Dear colleague,

You asked when a layout of shifters can be given the phases 0 and 180 degrees without a conflict. The answer is a parity rule. **An assignment exists if and only if every cycle of the layout graph contains an even number of opposite-phase edges, and a connected graph that can be assigned has exactly two assignments.** Below I derive the demands from the image amplitude, prove the rule, and apply it to a static memory cell array.

## Premises and conventions

A *shifter* here means a clear opening of the mask with a definite phase, so an opening of phase 0 counts as a shifter too. Both phases have unit transmission. I write the phase of shifter $v$ as $\phi_v\in\{0,\pi\}$ and use the sign
$$\sigma_v=e^{i\phi_v}\in\{+1,-1\}.$$
The sign convention of the time factor has no influence, because $e^{i\pi}=e^{-i\pi}$.

For the optical part I take a thin mask, coherent illumination along the axis, and scalar imaging with an even amplitude spread function $h(x)=h(-x)$. The coordinate $x$ is normal to the gate line, in wafer scale, with its origin at the centre of the line.

## Where the two kinds of demand come from

Let one shifter fill $-b<x<-a$ with phase $\phi_L$ and the other fill $a<x<b$ with phase $\phi_R$, and let the rest be opaque. The image amplitude at the origin is the mask transmission weighted with $h$:
$$U(0)=e^{i\phi_L}\int_{-b}^{-a}h(x)\,dx+e^{i\phi_R}\int_a^b h(x)\,dx .$$
Since $h$ is even, both integrals equal the same number $A$, which I take to be nonzero. With $\delta=\phi_R-\phi_L$ the intensity becomes
$$I(0)=|A|^2\,|1+e^{i\delta}|^2=|A|^2(2+2\cos\delta)=4|A|^2\cos^2\frac{\delta}{2}.$$

This expression gives both demands.

- **Opposite phases.** With $a>0$ the opaque strip between the shifters is a gate line, and its centre has to be dark. Of the two permitted values, $\delta=0$ gives $4|A|^2$ and $\delta=\pm\pi$ gives zero. The gate therefore demands opposite phases.
- **Equal phases.** With $a=0$ the shifters touch, and the origin is their seam. If they are to act as one merged opening, the seam has to be bright. The value $\delta=\pm\pi$ would make it dark, so a merge demands equal phases.

The gate's demand for opposite phases can be seen in the intensity across the gate line, plotted here for an assumed spread function $h(x)=\sin(x/w)/(x/w)$ with a length $w$, and for shifters with $a=w$ and $b=2w$. With equal phases the light of the two shifters runs together and the centre of the gate is bright. With opposite phases the intensity falls to zero there, between two bright shifters.

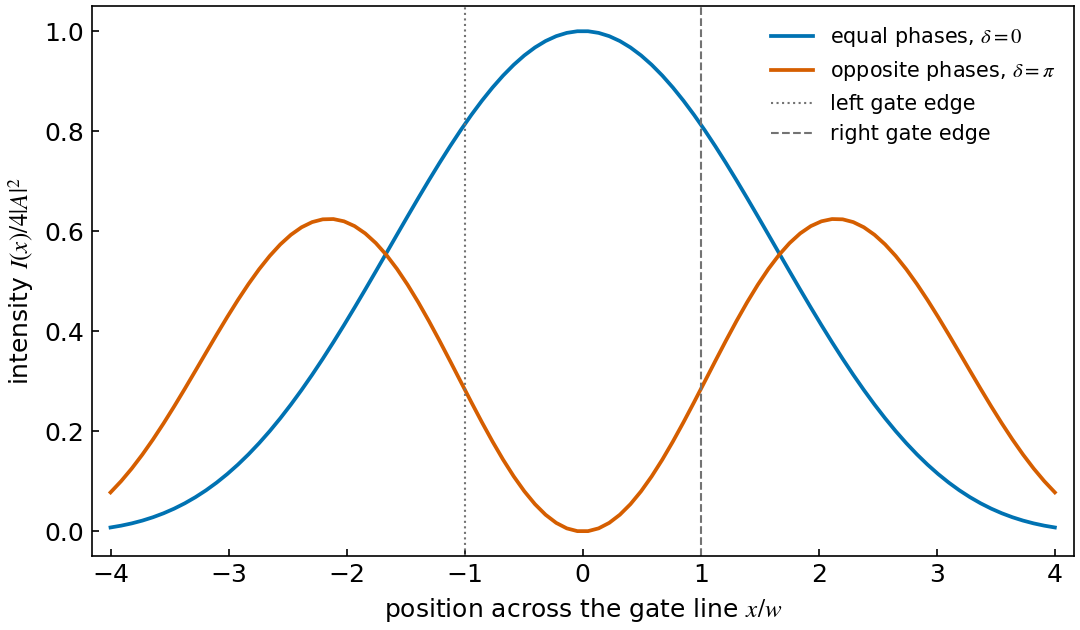

## The layout as a graph

Draw a vertex for each shifter and an edge for each demand. The graph is finite and has at least one vertex. Parallel edges and loops are allowed. Give each edge $e$ the sign
$$\eta_e=\begin{cases}-1,&\text{opposite phases demanded},\\+1,&\text{equal phases demanded}.\end{cases}$$
An edge $e$ between $u$ and $v$ is satisfied when
$$\sigma_u\sigma_v=\eta_e. \tag{1}$$
Because $\sigma_u^2=1$, this is the same as $\sigma_v=\eta_e\sigma_u$: crossing the edge multiplies the phase sign by $\eta_e$.

A *cycle* is a closed path that repeats no edge and no vertex apart from its common start and end. A loop is a cycle of one edge, and two parallel edges form a cycle of two. If a cycle $C$ has $k$ opposite-phase edges, then
$$\prod_{e\in C}\eta_e=(-1)^k. \tag{2}$$
An even $k$ means that this product is $+1$.

## Even parity is necessary

Suppose that an assignment satisfies (1) on every edge. Let a cycle run through $v_1,v_2,\dots,v_\ell$ and back to $v_1$. Multiply condition (1) over its edges:
$$\prod_{e\in C}\eta_e=(\sigma_{v_1}\sigma_{v_2})(\sigma_{v_2}\sigma_{v_3})\cdots(\sigma_{v_\ell}\sigma_{v_1})=\prod_{j=1}^{\ell}\sigma_{v_j}^2=1.$$
Each sign occurs twice, once for each of the two edge ends at its vertex. By (2), $(-1)^k=1$, so $k$ is even. One cycle with odd $k$ therefore rules out every assignment.

## Even parity is sufficient

Now suppose that every cycle has an even number of opposite-phase edges. Take a connected graph first. It has a spanning tree, that is, a connected subgraph without cycles that contains all vertices. Choose a root $r$ and a sign $\sigma_r$. Exactly one tree path $P_v$ leads from $r$ to each vertex $v$, so we can define
$$\sigma_v=\sigma_r\prod_{e\in P_v}\eta_e. \tag{3}$$
I have to show that (3) satisfies every edge.

**Edges of the tree.** Let $e$ join $u$ and $v$ in the tree, with $v$ farther from the root. Then $P_v$ is $P_u$ followed by $e$, and (3) gives $\sigma_v=\eta_e\sigma_u$. The edge is satisfied.

**Edges outside the tree.** Let $f$ be such an edge, called a chord, between $u$ and $v$. From (3),
$$\sigma_u\sigma_v=\sigma_r^2\prod_{e\in P_u}\eta_e\prod_{e\in P_v}\eta_e .$$
The paths $P_u$ and $P_v$ may share a first part. Each shared edge contributes $\eta_e^2=1$. What remains is the tree path $P_{uv}$ from $u$ to $v$:
$$\sigma_u\sigma_v=\prod_{e\in P_{uv}}\eta_e .$$
The path $P_{uv}$ together with $f$ is a cycle. By assumption its edge signs multiply to $+1$, hence
$$\eta_f\prod_{e\in P_{uv}}\eta_e=1\quad\Longrightarrow\quad\prod_{e\in P_{uv}}\eta_e=\eta_f .$$
Thus $\sigma_u\sigma_v=\eta_f$, and the chord is satisfied. If $f$ is a loop, $P_{uv}$ is empty, its product is 1, and the same argument holds.

For a graph with several components, apply the construction to each one. No edge connects different components, so the separate assignments together satisfy the whole graph. This completes the proof of existence.

## Why there are exactly two assignments

In a connected graph, any valid assignment must obey $\sigma_v=\eta_e\sigma_u$ along the tree. Once $\sigma_r$ is chosen, (3) is therefore forced at every vertex. The root has two possible signs, and each gives a valid assignment when the parity condition holds. The two assignments differ by $\sigma_v\to-\sigma_v$ everywhere, an exchange of 0 and 180 degrees. With $c$ components the choices are independent, and there are $2^c$ assignments.

The proof also shortens the check. It used the parity of one cycle per chord and of no others. A connected graph with $n$ vertices and $m$ edges has $n-1$ tree edges, so
$$m-n+1 \tag{4}$$
cycles suffice.

## Two independent checks

**Counting on one cycle.** The factor $(1+\eta_e\sigma_u\sigma_v)/2$ is 1 if edge $e$ is satisfied and 0 if it is not. With rows and columns ordered as $\sigma=+1,-1$, it forms the matrix
$$T(\eta)=\frac12\begin{pmatrix}1+\eta&1-\eta\\1-\eta&1+\eta\end{pmatrix}.$$
The vectors $(1,1)$ and $(1,-1)$ are eigenvectors of every $T(\eta)$, with eigenvalues 1 and $\eta$. Summing the product of factors over all signs on a cycle gives the number of valid assignments:
$$N_C=\operatorname{Tr}\prod_{e\in C}T(\eta_e)=1+\prod_{e\in C}\eta_e=1+(-1)^k .$$
This is two for even $k$ and zero for odd $k$, as the rule says.

**A matrix for the whole layout.** For a connected graph without loops or parallel edges, attach a real number $x_v$ to each vertex and form
$$\sum_{e=uv}(x_u-\eta_e x_v)^2=x^{\mathsf T}Lx . \tag{5}$$
Expanding the squares shows that $L_{vv}$ is the number of edges at $v$, that $L_{uv}=-\eta_e$ for joined vertices, and that all other entries vanish. The sum is never negative. It vanishes if and only if $x_u=\eta_e x_v$ on every edge. Then $|x_v|$ is the same at all vertices, and if it is nonzero, dividing by it yields a valid assignment. Conversely, a valid assignment makes (5) vanish. The smallest eigenvalue of $L$ is thus zero if the layout can be assigned and positive if it cannot.

## A static memory cell array

Take a model array of 4 cells across and 3 cells down. Its cell layout is assumed as follows. Each cell has two horizontal rows of gates, with two gates in each row. One gate of a row belongs to an access transistor, and the other is the common gate of an inverter. The shifters lie above, between and below the gate rows:

| Level in the cell | Left | Right |
|---|---|---|
| Top shifters | $T_1$ | $T_2$ |
| Middle shifters, shared by both gate rows | $M_1$ | $M_2$ |
| Bottom shifters | $B_1$ | $B_2$ |

The four gates demand opposite phases for $T_1M_1$, $T_2M_2$, $M_1B_1$ and $M_2B_2$. Horizontal neighbours are merged, within a cell and across cell borders. The bottom shifters of a cell are merged with the top shifters of the cell below. All these merges demand equal phases. The gaps between the ends of gates in the same row are opaque.

The graph is then a rectangular grid with $p=2N_x$ columns and $q=3N_y$ rows, where $N_x$ and $N_y$ count the cells across and down. It has
$$n=pq,\qquad m=q(p-1)+p(q-1),\qquad m-n+1=(p-1)(q-1).$$
For this array these are 72 shifters, 127 demands and 56 cycles to check.

As the spanning tree, take all vertical edges and the horizontal edges of the top row. Each chord is a horizontal edge in a lower row. Its cycle goes up one column, across the top and down the next column. Both columns carry the same sequence of demands, so each opposite-phase edge in one is matched by one in the other. The horizontal edges all demand equal phases. Every cycle to be checked is even, and the array can be assigned.

Formula (3) gives the pattern directly: top and bottom shifters 0 degrees, middle shifters 180 degrees, in every cell. The second assignment exchanges the two phases. Among the $2^n=$ 4.72 × 10²¹ conceivable patterns of the array, these two are the valid ones.

Now open the gap in the upper gate row of each cell, so that $T_1$ is merged with $M_2$ through it. This adds one equal-phase demand per cell. The cycle $T_1M_1M_2T_1$ then has the demands

1. $T_1M_1$: opposite, across the gate;
2. $M_1M_2$: equal, by the merge of the middle shifters;
3. $M_2T_1$: equal, by the merge through the gap.

It contains one opposite-phase edge, an odd number, so no assignment exists. The matrix test agrees: the smallest eigenvalue of $L$ for the complete array rises from zero to 0.407.

The parity rule also tells us the smallest repair, counted in demands given up. The odd cycles of different cells share no edge, so at least one demand must go in each cell. Making the opened gaps opaque again removes exactly one per cell and restores the assignable array. The minimum is therefore $N_xN_y=$ 12 demands, and closing those 12 gaps achieves it.